# Thickness at which segregated tin reaches droplet coverage

**Lecturer:** Here is the problem. A model GeSn film grows one atomic layer at a time on a tin-free surface. Amounts of tin are counted in monolayers (ML), where 1 ML is one atom for each lattice site of a layer. An amount of $x$ ML buried in a layer therefore gives that layer the tin fraction $x$. There are five premises.

1. While each layer forms, $x_0$ = 0.06 ML of tin arrives, a supply of 6.0 percent. Germanium fills the sites that tin does not take.
2. The new tin and the tin already on the surface form one mobile pool. A fraction $R$ = 0.90 of this pool rides onto the top of the new layer, and the rest is buried in that layer. $R$ is constant, with $0<R<1$.
3. The surface is laterally uniform, no tin desorbs, and buried tin stays in place.
4. Droplets start when the coverage left on a completed layer reaches a critical value, assumed to be $c$ = 0.50 ML.
5. Each layer adds an assumed thickness $d$ = 0.14 nm, independent of its tin content.

Find (a) the surface coverage after $n$ layers, (b) the film thickness at which droplets start, (c) the largest supply for which they never start, (d) the limit on the tin fraction of the layers grown before they start, and (e) the supply that brings the coverage to $c$ just as layer 50 is completed.

## (a) The surface coverage

**Student:** Part (b) looks like one line. I need $c$, and I get $x_0$ per layer, so it takes $c/x_0$ = 8.33 layers.

**Lecturer:** That leaves all the tin on the surface, whereas premise 2 buries some in every layer. Let $\theta_n$ be the coverage on top of layer $n$, with $\theta_0=0$, and let $x_n$ be the tin buried in that layer. The pool during the growth of layer $n$ is $\theta_{n-1}+x_0$, and it divides into

$$\theta_n=R\,(\theta_{n-1}+x_0),\qquad x_n=(1-R)(\theta_{n-1}+x_0). \tag{1}$$

The first steps give $\theta_1=Rx_0$ and $\theta_2=(R+R^2)x_0$. Each delivery is multiplied by $R$ once for every layer it rides over, so the coverage is a geometric sum:

$$\theta_n=x_0\sum_{k=1}^{n}R^k=\theta_\infty\,(1-R^n),\qquad \theta_\infty=\frac{R\,x_0}{1-R}. \tag{2}$$

**Student:** But the supply never stops. Surely the coverage passes any value if I wait long enough.

**Lecturer:** Burial grows with the pool. Divide the second part of (1) by the first and insert (2):

$$x_n=\frac{1-R}{R}\,\theta_n=x_0\,(1-R^n). \tag{3}$$

The surface gains what is supplied minus what is buried, so $\theta_n-\theta_{n-1}=x_0-x_n=x_0R^n$. This gain is positive but shrinks geometrically. The coverage rises toward $\theta_\infty$, at which burial balances supply. With our data,

$$\theta_\infty=\frac{0.90\times 0.06\ \text{ML}}{1-0.90}=0.540\ \text{ML}.$$

That exceeds $c$, so this film does reach droplet coverage.

## (b) The thickness at onset

**Lecturer:** By (2), the condition $\theta_n\ge c$ is the same as

$$R^n\le 1-\frac{c}{\theta_\infty}=1-\frac{c\,(1-R)}{R\,x_0}. \tag{4}$$

When the right side is positive we can take logarithms. Dividing by $\ln R$, which is negative, reverses the inequality and gives $n\ge n^*$, with

$$\boxed{\,n^*=\frac{\ln\left[1-\dfrac{c\,(1-R)}{R\,x_0}\right]}{\ln R}\,} \tag{5}$$

The unit ML cancels between $c$ and $x_0$, so the argument of the logarithm is a pure number:

$$\frac{c}{\theta_\infty}=\frac{0.50\ \text{ML}}{0.540\ \text{ML}}=0.9259,\qquad n^*=\frac{−2.603}{−0.1054}=24.7.$$

**Student:** Equation (1) is defined for whole layers. A fractional layer means nothing in it.

**Lecturer:** So we round up. The first completed layer with $\theta_n\ge c$ is $N=\lceil n^*\rceil$ = 25. As a check, (2) gives $\theta_{N-1}$ = 0.497 ML, below $c$, and $\theta_N$ = 0.501 ML, above it. The thickness of the completed layers is

$$h=N\,d=25\times 0.14\ \text{nm}=3.5\ \text{nm}.$$

**Student:** That is about three times as many layers as I estimated. Where did the extra tin go?

**Lecturer:** Into the film. The supply up to layer $N$ is $Nx_0$ = 1.500 ML. Summing (3) over the layers gives the buried amount, $Nx_0-\theta_N$ = 0.999 ML, and the remaining 0.501 ML is on the surface. Your estimate is the limit without burial. As $R\to1$, the numerator of (5) behaves as $-c(1-R)/x_0$ and the denominator as $-(1-R)$, so $n^*\to c/x_0$.

**Student:** I still distrust the $R$ that multiplies $x_0$ in (5). Why not compare the whole pool with $c$?

**Lecturer:** Premise 4 refers to the coverage left on a completed layer, after the pool has divided. By (1) the pool is $\theta_n/R$, so your criterion would read $\theta_n\ge Rc$. It replaces $c$ by $Rc$ in (5), which cancels that factor and gives $n^*$ = 17.01. That is a different definition of the critical coverage, and a value of $c$ has to be quoted with its definition.

## (c) The supply that never gives droplets

**Student:** If I lower the supply far enough, the argument of your logarithm turns negative. Then the formula is broken.

**Lecturer:** Go back to (4), before the logarithm was taken. Its left side is positive for every finite $n$. If its right side is zero or negative, no layer satisfies it. Droplet coverage is thus never reached when

$$x_0\le x_c=\frac{c\,(1-R)}{R}=\frac{0.50\ \text{ML}\times(1-0.90)}{0.90}=0.0556\ \text{ML}. \tag{6}$$

This is a supply of 5.56 percent. The equality belongs to the droplet-free side, because the coverage then approaches $c$ from below without attaining it.

**Student:** And if I insist on keeping 6.0 percent?

**Lecturer:** Then solve the same inequality for $R$. It requires $R\le c/(c+x_0)$ = 0.893, in place of our 0.90.

## (d) The tin content before onset

**Student:** I would go the other way. I would raise the supply, accept a thinner film, and stop before the droplets appear. That should give me layers as rich in tin as I like.

**Lecturer:** Equation (3) ties the buried fraction to the coverage through $x_n=(1-R)\theta_n/R$, and the supply does not appear in that relation. Every layer with $\theta_n<c$ therefore has

$$x_n<\frac{c\,(1-R)}{R}=x_c.$$

The threshold supply is also the upper bound on the composition of those layers. In our film the last layer before onset holds 5.52 percent tin. Raise the supply to 10 percent, and (5) gives $n^*$ = 7.70, so onset comes at layer 8, at a thickness of 1.1 nm. The last layer before it holds 5.22 percent, again below 5.56 percent.

## (e) Postponing the onset

**Student:** Then I will lower the supply. To get twice as many layers, I halve it.

**Lecturer:** Half our supply lies below $x_c$, so the onset would disappear altogether. To reach $c$ at a chosen layer $M$, set $\theta_M=c$ in (2) and solve for the supply:

$$x_0=\frac{x_c}{1-R^M}. \tag{7}$$

For $M$ = 50, a thickness of 7.0 nm, this gives 5.584 percent, against the threshold of 5.556 percent. To see why the two are so close, use (6) to rewrite (5) as

$$n^*=\frac{1}{|\ln R|}\,\ln\frac{x_0}{x_0-x_c}.$$

The layer count diverges logarithmically as the supply falls toward $x_c$. Each tenfold reduction of the relative excess $(x_0-x_c)/x_0$ adds $\ln 10/|\ln R|$ = 21.9 to $n^*$, which corresponds to 3.1 nm.

**Student:** But $x_c$ is proportional to $c$, and you assumed $c$. Your thickness depends on that choice.

**Lecturer:** It does, and (5) says how. With the original supply and an assumed $c$ = 0.40 ML, onset comes at layer 13, or 1.8 nm. With $c\ge$ 0.540 ML it never comes. The results belong to the model defined by the five premises, and since (1) contains no transfer of tin into droplets, they apply up to the onset. For the stated data, droplet coverage is reached at **layer 25, a thickness of 3.5 nm**, and it is never reached for a supply at or below $x_c$, which is **5.56 percent** to three figures.

The onset thickness $h=Md$ is varied in the plot, which shows the supply (7) for $c$ = 0.50 ML and $c$ = 0.40 ML, with $R$ = 0.90, $d$ = 0.14 nm and $M$ treated as continuous. A film grown at constant supply moves to the right until it meets its curve, which at 6.0 percent happens within the layer that ends at 3.5 nm for the larger $c$ and at 1.8 nm for the smaller. Each curve flattens toward its own threshold $x_c$, so a supply at or below that value never meets it.

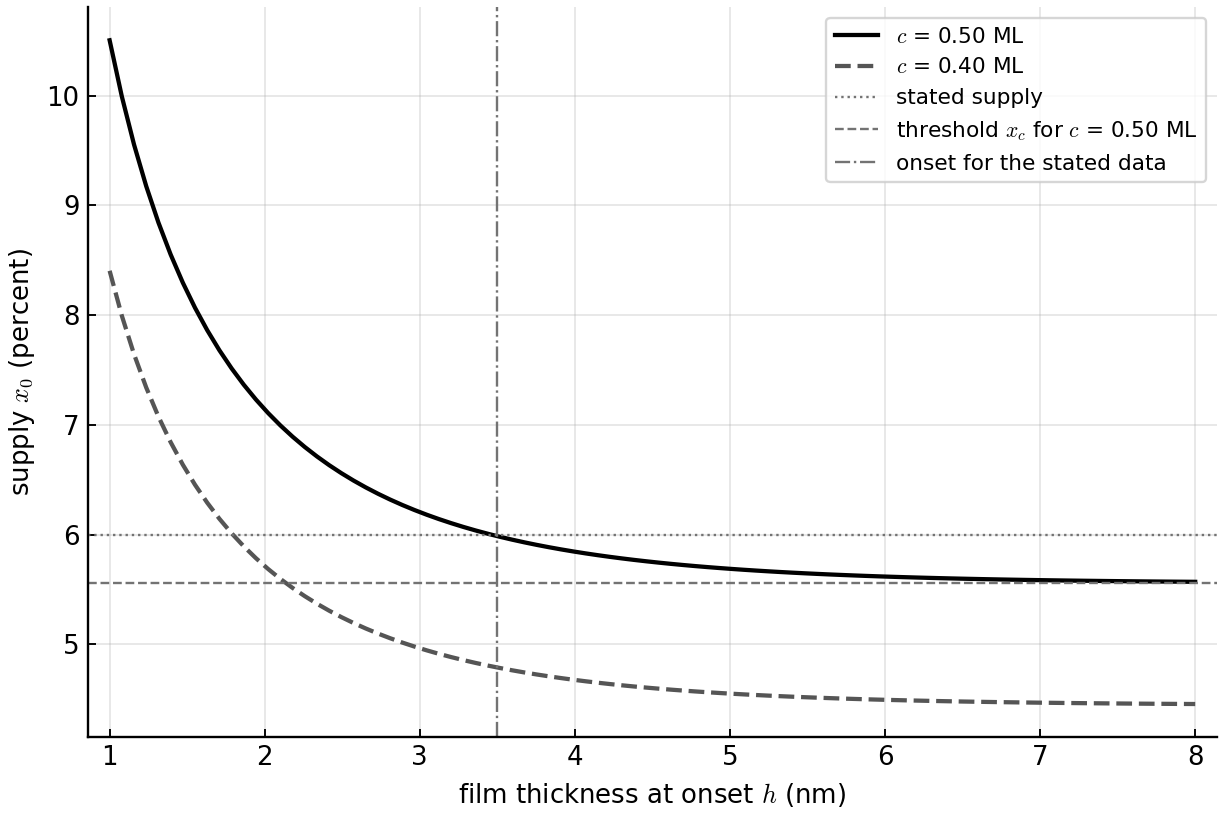

